# Ripple or smooth tail?

A charged donor sits at height $d$ above a two-dimensional electron gas. Its screened potential in the plane has two long-range parts: a Friedel ripple and a smooth $r^{-3}$ tail. The map compares their sizes in a linear-response model.

Distance $r$ runs rightwards on a logarithmic scale, and height runs upwards. Colour shows the ratio at 1 K: red at the bottom, left of centre, where the ripple is larger; blue above and to the right, where the tail is. The solid black line of equal size arches to about 130 bohr, then drops to the floor. The 0 K dashed line keeps climbing; the 4 K dotted line is a smaller arch at lower left.

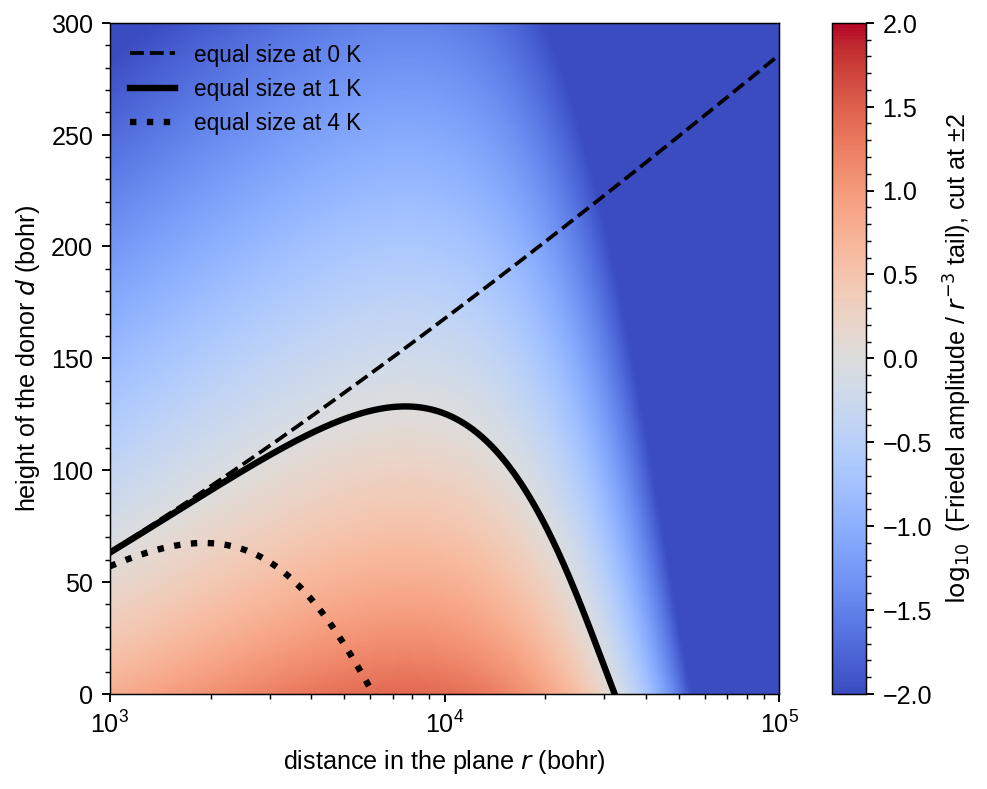

## Which part to keep

- **Ripple alone:** deep in the red.
- **Tail alone:** deep in the blue.
- **Both:** near the solid line.

Follow $d=100$ bohr rightwards: the solid line is crossed twice, so the tail leads, then the ripple, then the tail again. The ripple first gains because it falls only as $r^{-2}$; then thermal blurring of the Fermi edge cuts it exponentially. This blurring depends on $rT$, so at 4 K the arch peaks at a quarter of the distance.

Beyond linear response, the ripple's amplitude can change appreciably, shifting these borders.